A donor sits in a thin sheet of free electrons inside a uniform dielectric. Its potential was calculated at $T=0$, assuming a linear response.

**1. What is the ripple's period?**

Measure from the first black crest to the last and divide by the number of intervals: about 12.5 nm.

**2. How dense are the electrons?**

Their response has a sharp edge at wavevector $2k_F$, where $k_F$ is the radius of the filled circle of states. The ripple therefore follows $\sin(2k_Fr)$, with period $\pi/k_F$. So $k_F=\pi/12.5=0.251$ nm⁻¹. With two spins, the density is $n=k_F^2/2\pi=0.010$ nm⁻², or $10^{12}$ cm⁻².

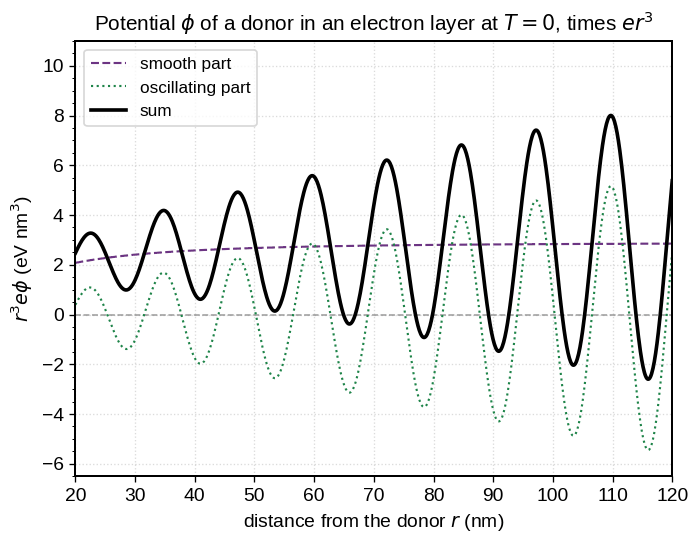

**3. What is the screening length?**

Far out, the smooth potential energy tends to $C\lambda^2/r^3$, where $\lambda$ is the screening length and $C=0.112$ eV nm is the Coulomb constant in this dielectric. Read the level $L$ at which the purple curve flattens. Then $\lambda=\sqrt{L/C}$, about 5 nm.

**4. If the density doubled, which of these two lengths would change?**

Only the period. $k_F$ grows by $\sqrt2$, so the crests close up to 8.8 nm. The purple plateau stays put: in a single parabolic band in two dimensions, the number of states per unit energy is constant, and at $T=0$ that number alone sets $\lambda$ in a given dielectric. The crests count the electrons; the plateau cannot.